# Algebraic drain-induced barrier lowering over an unconfined buffer

I want the potential that the drain adds below the middle of the gate when no conducting plane bounds the buffer from below. It turns out to fall as the inverse of the gate length. A plane of fixed potential under the buffer changes that into an exponential.

## Premises and conventions

I take $x$ along the surface from mid-gate towards the drain, and $y>0$ downwards from the gate plane. The gate has length $L$ and covers $|x|<L/2$. The device is uniform in the third direction.

1. The barrier layer and the buffer together fill the half-space $y>0$ and share one isotropic permittivity $\varepsilon$.
2. Raising the drain bias from 0 to $V>0$ leaves the charge density $\rho$ in the half-space unchanged.
3. It leaves the surface potential unchanged for $x<L/2$ and raises it by $V$ for $x>L/2$.
4. The added potential is bounded.

Let $\Phi_0$ and $\Phi_V$ be the potentials before and after the change. Both obey $\varepsilon\nabla^2\Phi=-\rho$ with the same $\rho$, so the drain-induced part $\phi=\Phi_V-\Phi_0$ obeys

$$\nabla^2\phi=0\quad(y>0),\qquad \phi(x,0)=0\quad(x<L/2),\qquad \phi(x,0)=V\quad(x>L/2).$$

This is the sense in which the half-space is charge-free: fixed charge may be present, but it drops out of $\phi$. The permittivity drops out as well.

## Solving by an angle

I put the origin of a polar angle $\theta$ at the drain edge of the gate, where $x=L/2$ and $y=0$. I measure $\theta$ from the surface on the gate side, through the semiconductor, to the surface on the drain side. Then $\theta=0$ for $x<L/2$ on the surface and $\theta=\pi$ for $x>L/2$. At a general point

$$\theta(x,y)=\frac{\pi}{2}+\arctan\frac{x-L/2}{y}.$$

With $X=x-L/2$, the first derivatives are

$$\frac{\partial\theta}{\partial x}=\frac{y}{X^2+y^2},\qquad \frac{\partial\theta}{\partial y}=-\frac{X}{X^2+y^2}.$$

Differentiating once more gives

$$\frac{\partial^2\theta}{\partial x^2}=-\frac{2Xy}{(X^2+y^2)^2}=-\frac{\partial^2\theta}{\partial y^2},$$

so $\theta$ is harmonic. Matching the surface values then gives

$$\phi(x,y)=\frac{V}{\pi}\,\theta(x,y).$$

**Uniqueness.** Let $\delta$ be the difference of two bounded solutions. It vanishes on the surface except perhaps at the gate edge. I extend it to $y<0$ by $\delta(x,-y)=-\delta(x,y)$. By the reflection principle the extension is harmonic in the whole plane except perhaps at that one point, where boundedness makes the singularity removable. Liouville's theorem makes $\delta$ constant, and its zero surface value makes the constant zero.

## Below mid-gate

At $x=0$ I use $\pi/2-\arctan(1/u)=\arctan u$ for $u>0$:

$$\boxed{\phi(0,y)=\frac{V}{\pi}\arctan\frac{y}{L/2}}$$

For the long-gate form I set $u=y/(L/2)$ and integrate $1-s^2<1/(1+s^2)<1$ over $0<s<u$:

$$u-\frac{u^3}{3}<\arctan u<u .$$

Hence

$$\phi(0,y)=\frac{2}{\pi}\,\frac{yV}{L}\,(1-\eta),\qquad 0<\eta<\frac{4y^2}{3L^2}.$$

As $L\to\infty$ at fixed $y$, the product $L\,\phi(0,y)$ tends to $(2/\pi)\,yV$, which is not zero. For an exponential, $L\exp(-L/\lambda)$ tends to zero for every $\lambda>0$. The decay with gate length is therefore algebraic, with exponent $-1$.

## From potential to barrier

An electron has potential energy $-e\Phi$, where $e>0$ is the elementary charge. The barrier top along the line at depth $y$ is therefore the minimum of $\Phi$ along $x$. I assume that $\Phi_0$ has this minimum at $x=0$ with positive curvature, and that outside any neighbourhood of $x=0$ it lies above the minimum by a finite margin.

The new minimum cannot exceed the new value at $x=0$. The barrier lowering $\Delta E$ thus satisfies

$$\Delta E\le e\,\phi(0,y).$$

For small $V$ the minimum moves by an amount of order $V$. Because $\Phi_0$ is stationary at $x=0$, this displacement changes the minimum value at order $V^2$. To first order in $V$,

$$\Delta E=\frac{eV}{\pi}\arctan\frac{y}{L/2}.$$

I can also express the effect as a gate-voltage shift. Suppose threshold means a fixed potential at $(0,y)$, and suppose a gate change $v$ shifts the surface potential by $v$ for $|x|<L/2$ alone, again at unchanged charge. Such a change is a step $v$ at the source edge minus a step $v$ at the drain edge. With $\theta_0=\arctan[y/(L/2)]$, superposition gives a mid-gate response

$$v\,\frac{\pi-\theta_0}{\pi}-v\,\frac{\theta_0}{\pi}=v\left(1-\frac{2\theta_0}{\pi}\right).$$

Cancelling the drain contribution $V\theta_0/\pi$ requires

$$v=-V\,\frac{\theta_0}{\pi-2\theta_0}.$$

The threshold voltage falls by $|v|$. For $L\gg y$ this also approaches $(2/\pi)\,yV/L$.

## What confinement changes

I now place a plane at depth $D>y$ whose potential does not change with $V$. The region is then the strip $0<y<D$, and the other premises stay. With $\zeta=x-L/2+iy$, the function

$$\phi_D=V\left[1-\frac{1}{\pi}\arg\!\left(\exp\frac{\pi\zeta}{D}-1\right)\right]$$

is harmonic in the strip, because there the analytic function inside the argument has positive imaginary part and so never vanishes. Its argument is 0 on the surface for $x>L/2$, and $\pi$ both on the surface for $x<L/2$ and on the plane $y=D$. All boundary values are met. Repeated odd reflection across the two planes extends the uniqueness proof to this strip.

At $x=0$ the exponential is $\exp(-\tfrac{1}{2}\pi L/D)\exp(i\pi y/D)$. Taking the argument gives

$$\phi_D(0,y)=\frac{V}{\pi}\arctan\frac{\sin(\pi y/D)}{\exp(\tfrac{1}{2}\pi L/D)-\cos(\pi y/D)}.$$

Two limits follow:

- For $L\gg D$, $\phi_D(0,y)$ approaches $(V/\pi)\sin(\pi y/D)\exp(-\tfrac{1}{2}\pi L/D)$, which is exponential in $L$ with decay length $(2/\pi)D$.
- For $D\to\infty$ at fixed $L$, the numerator approaches $\pi y/D$ and the denominator $\tfrac{1}{2}\pi L/D$. Their ratio is $y/(L/2)$, which restores the boxed result.

The decay length grows in proportion to $D$, and the power law is what remains when the plane recedes to infinity.

## Numerical illustration: AlN/GaN HEMT

I take a channel 5 nm below a gate of length 40 nm, and a drain-induced surface step of 1 V. Premise 1 gives AlN and GaN the same permittivity, so these are values of the homogeneous model. For the confined comparison I use an assumed plane depth $D$ of 20 nm.

The boxed formula gives a mid-gate potential rise of 78.0 mV. The barrier lowering is therefore at most 78.0 meV at this bias. The long-gate formula $(2/\pi)\,yV/L$ gives 79.6 mV, which is 2.0 % higher. The threshold voltage falls by 92.4 mV.

Doubling the gate length at the same channel depth shows the two laws side by side:

| Gate length (nm) | Unconfined, $\phi(0,y)$ (mV) | Confined, $\phi_D(0,y)$ (mV) |
|---|---|---|
| 40 | 78.0 | 10.0 |
| 80 | 39.6 | 0.421 |

The doubling divides the unconfined potential by 1.97 and the confined one by 23.8.

The plot below shows the mid-gate potential rise against gate length on logarithmic axes, for a depth $y$ of 5 nm and a drain step of 1 V, without a plane and with one at a depth $D$ of 80 nm or 20 nm. The unconfined curve settles onto a straight line, the inverse-length law, while the confined curves bend down ever more steeply. The deeper plane leaves the potential closer to the unconfined one.

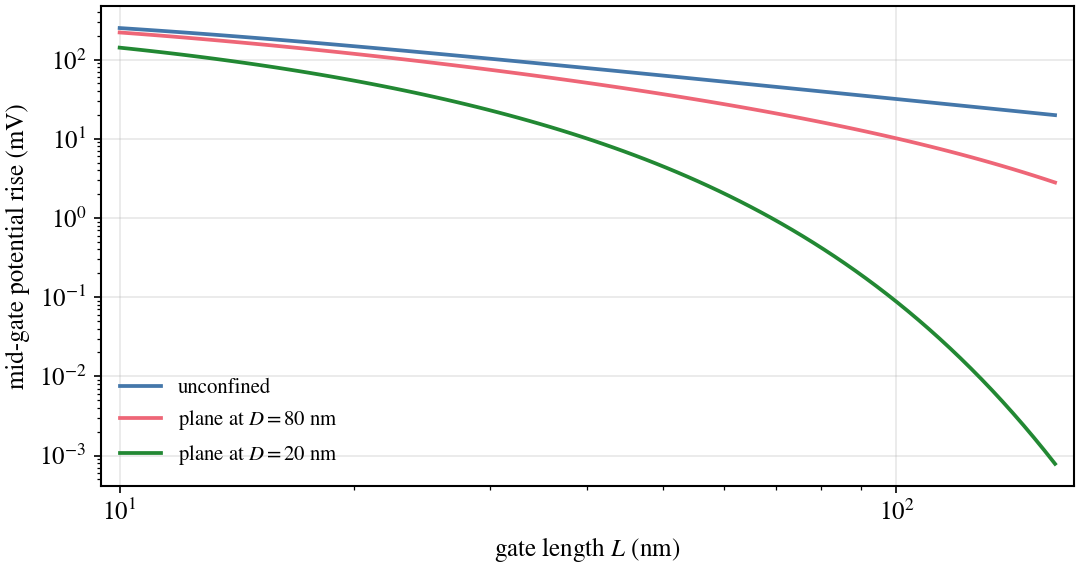

